\section*{Onsager--Braun dissociation of a bound electron--hole pair}

A bound electron--hole pair either separates into free carriers or decays to the ground state. The six problems below derive the probability of separation in an electric field and apply it to a dilute donor in C$_{60}$.

\textbf{Conventions.} $q>0$ is the elementary charge, $k$ the Boltzmann constant, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity and $F\ge 0$ the magnitude of a uniform field. $\mu$ is the sum of the electron and hole mobilities and $D$ the sum of their diffusion constants, with the Einstein relation $D=\mu kT/q$. Both are isotropic and independent of the field. The vector $\mathbf r$ points from the electron to the hole, $z$ runs along the field, and $y=z/r$. In units of $kT$ the pair energy is
\begin{equation}
u=-\frac{r_c}{r}-2\beta z,\qquad r_c=\frac{q^2}{4\pi\varepsilon kT},\qquad 2\beta=\frac{qF}{kT}.
\label{eq:u}
\end{equation}
The density $g(\mathbf r)$ of holes around an electron carries the flux $\mathbf J=-D(\nabla g+g\nabla u)$. Since $\nabla^2u=0$ for $r>0$, a steady state obeys
\begin{equation}
\mathcal L g\equiv\nabla^2g+\nabla u\cdot\nabla g=0\qquad(r>0).
\label{eq:steady}
\end{equation}

\subsection*{Problem 1: Langevin capture}
Every hole that reaches $r=0$ is captured. Far away the hole density is $p$. Find the capture coefficient $k_R$, defined as the inward flux divided by $p$.

\textbf{Solution.} The uniform density $g=p$ satisfies \eqref{eq:steady} and the condition far away. Its outward flux through a sphere of radius $r$ is
\begin{equation}
-Dp\,2\pi r^2\int_{-1}^{1}\left(\frac{r_c}{r^2}-2\beta y\right)dy=-4\pi Dr_c\,p .
\end{equation}
The field term integrates to zero. With the Einstein relation,
\begin{equation}
k_R=4\pi Dr_c=\frac{q\mu}{\varepsilon},
\label{eq:kR}
\end{equation}
whatever the value of $F$.

\subsection*{Problem 2: Dissociation rate at zero field}
Model the bound state as a sphere of radius $a$ around the electron, with volume $v=4\pi a^3/3$ and uniform energy $-E_b$, where $E_b=q^2/(4\pi\varepsilon a)$. Carriers are classical and dilute, and spin factors are left out of the model. Find the dissociation rate $k_d(0)$.

\textbf{Solution.} In equilibrium with electron density $n$ and hole density $p$, Boltzmann statistics puts $p\,v\,e^{E_b/kT}$ holes in each sphere. The pair density is therefore $X=np\,v\,e^{E_b/kT}$. Detailed balance equates capture with its reverse process, $k_Rnp=k_d(0)X$, so
\begin{equation}
k_d(0)=\frac{k_R}{v}\,e^{-E_b/kT}=\frac{3q\mu}{4\pi\varepsilon a^3}\,e^{-E_b/kT}.
\label{eq:kd0}
\end{equation}

\subsection*{Problem 3: Escaping density in a field}
Show that
\begin{equation}
G=\int_0^{r_c}h\,dt,\qquad h=\frac{E\,W}{r},
\label{eq:G}
\end{equation}
\begin{equation}
E=e^{(r_c-t)/r-\beta r(1-y)},\qquad W=I_0\!\left(2\sqrt{\beta t(1+y)}\right)
\end{equation}
solves \eqref{eq:steady}, vanishes at infinity and approaches $e^{r_c/r}$ at the centre. $I_0$ is a modified Bessel function.

\textbf{Solution.} Subscripts denote derivatives. Bessel's equation gives
\begin{equation}
tW_{tt}+W_t=\beta(1+y)W,\qquad
\partial_y\!\left[(1-y^2)W_y\right]=\beta t(1-y)W-tW_t .
\end{equation}
Write $s=r_c-t$. Inserting $h$ into $\mathcal L$ and using the second relation leaves
\begin{equation}
\mathcal L h=\frac Er\left[W\left(-\frac{st}{r^4}+\frac{s-t}{r^3}+\frac{\beta s(1+y)}{r^2}\right)-\frac{tW_t}{r^2}\right].
\label{eq:Lh}
\end{equation}
By the first relation this is a total derivative:
\begin{equation}
\mathcal L h=\frac{\partial S}{\partial t},\qquad S=\frac{E\,s\,t\,(W+rW_t)}{r^4}.
\end{equation}
$S$ vanishes at $t=0$ and at $t=r_c$, so $\mathcal L G=0$.

For large $r$ the integral of $EW$ stays bounded, and the factor $1/r$ takes $G$ to zero. For small $r$, substitute $t=r\tau$:
\begin{equation}
G\,e^{-r_c/r}=e^{-\beta r(1-y)}\int_0^{r_c/r}I_0\!\left(2\sqrt{\beta r\tau(1+y)}\right)e^{-\tau}d\tau\;\to\;1 .
\end{equation}
The limit is the same in every direction.

\subsection*{Problem 4: Field enhancement}
Let the density near the centre approach $C\,e^{r_c/r}$, and let the bound sphere hold $N=C\,v\,e^{E_b/kT}$ holes. This is the equilibrium relation of Problem 2, and the model keeps it when the field is on. Find $k_d(F)$.

\textbf{Solution.} The density is $g=CG$, and its flux is the same through every sphere around the centre. Take $F>0$ and a large radius. There
\begin{equation}
G\simeq\frac{M(y)}{r}e^{-\beta r(1-y)},\qquad M(y)=\int_0^{r_c}W\,dt,
\end{equation}
and the leading radial flux is $DC\beta(1+y)G$. The exponential confines the integral to $y$ near 1:
\begin{equation}
2\pi r^2DC\beta\int_{-1}^{1}(1+y)\,G\,dy\;\to\;4\pi DC\,M(1).
\end{equation}
Integrating the power series of $I_0$ term by term gives $M(1)=r_c\Phi(b)$ with
\begin{equation}
\Phi(b)=\sum_{n=0}^{\infty}\frac{(2b)^n}{n!\,(n+1)!}=\frac{I_1(2\sqrt{2b})}{\sqrt{2b}}=1+b+\frac{b^2}{3}+\frac{b^3}{18}+\dots
\label{eq:Phi}
\end{equation}
\begin{equation}
b=\beta r_c=\frac{q^3F}{8\pi\varepsilon k^2T^2}.
\label{eq:b}
\end{equation}
Dividing the flux $4\pi Dr_c\,C\,\Phi=k_RC\,\Phi$ by $N$ yields
\begin{equation}
k_d(F)=\frac{k_R}{v}e^{-E_b/kT}\,\Phi(b)=k_d(0)\,\Phi(b).
\label{eq:kdF}
\end{equation}
At $F=0$ this returns \eqref{eq:kd0}, because $\Phi(0)=1$.

\subsection*{Problem 5: Dissociation probability}
The pair also decays to the ground state at a constant rate $k_f$, independent of the field. Find the probability $P$ that it dissociates.

\textbf{Solution.} The pair survives to time $t$ with probability $e^{-(k_d+k_f)t}$, and dissociates in the next interval $dt$ with probability $k_d\,dt$. Hence
\begin{equation}
P(F,T)=\int_0^\infty k_d\,e^{-(k_d+k_f)t}dt=\frac{k_d(F)}{k_d(F)+k_f}.
\label{eq:P}
\end{equation}
With \eqref{eq:kdF} this is the Onsager--Braun result. Since every coefficient in \eqref{eq:Phi} is positive, $P$ grows with $F$.

\subsection*{Problem 6: Dilute small-molecule donor in C$_{60}$}
In a model solar cell, isolated donor molecules sit in a C$_{60}$ layer of thickness $d=$ 50 nm at 300 K. The hole stays on its donor, so $\mu$ is the electron mobility alone. The assumed parameters are $\varepsilon_r=$ 4, $a=$ 2 nm, $\mu=$ 0.001 cm$^2$\,V$^{-1}$\,s$^{-1}$ and $k_f=$ 0.05 ns$^{-1}$. A voltage $V$ drops uniformly across the layer, so $F=V/d$. Find $P$ for drops of 0, 0.2, 0.5 and 1 V, and the drop at which $P=1/2$.

\textbf{Solution.} The constants of the model are:
\begin{itemize}
\item capture coefficient, from \eqref{eq:kR}: $k_R=$ 452 nm$^3$\,ns$^{-1}$;
\item binding energy: $E_b=$ 0.180 eV, which is 6.96 times $kT$;
\item zero-field rate, from \eqref{eq:kd0}: $k_d(0)=$ 0.0128 ns$^{-1}$.
\end{itemize}
Equations \eqref{eq:b}, \eqref{eq:Phi}, \eqref{eq:kdF} and \eqref{eq:P} then give the table.

\begin{tabular}{ccccc}
$V$ (V) & $b$ & $\Phi(b)$ & $k_d$ (ns$^{-1}$) & $P$ \\ \hline
0 & 0 & 1 & 0.0128 & 0.204 \\
0.2 & 1.08 & 2.54 & 0.0325 & 0.394 \\
0.5 & 2.69 & 7.55 & 0.0965 & 0.659 \\
1 & 5.39 & 31.6 & 0.404 & 0.890
\end{tabular}

The table uses the Bessel form of $\Phi$. Stopping the series after $b^3/18$ drops positive terms and so lowers $P$. At 1 V the shortened series gives $P=$ 0.863 instead of 0.890.

For $P=1/2$ the two rates must be equal:
\begin{equation}
\Phi(b_{1/2})=\frac{k_f}{k_d(0)} .
\end{equation}
The right-hand side is 3.91, which gives $b_{1/2}=$ 1.67. By \eqref{eq:b} the corresponding drop is 0.310 V. Below it, most pairs in this model decay to the ground state; above it, most of them dissociate.

Equating the two rates to find the drop at which $P=1/2$ is the step illustrated in the figure, which shows $P$ from \eqref{eq:P} against $V$ for $T=$ 300 K, $d=$ 50 nm, $\varepsilon_r=$ 4, $a=$ 2 nm, $\mu=$ 0.001 cm$^2$\,V$^{-1}$\,s$^{-1}$ and $k_f=$ 0.05 ns$^{-1}$. The curve rises throughout and crosses $P=1/2$ at 0.310 V, where $k_d=k_f$.

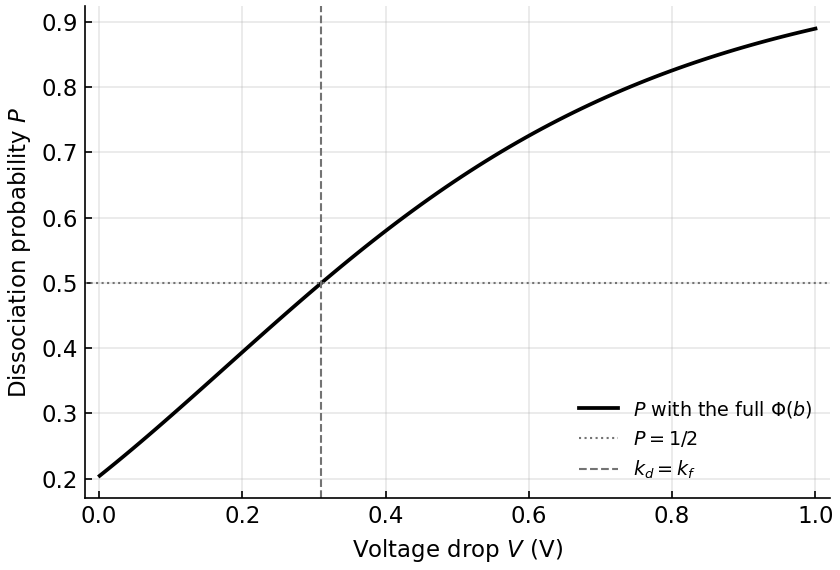

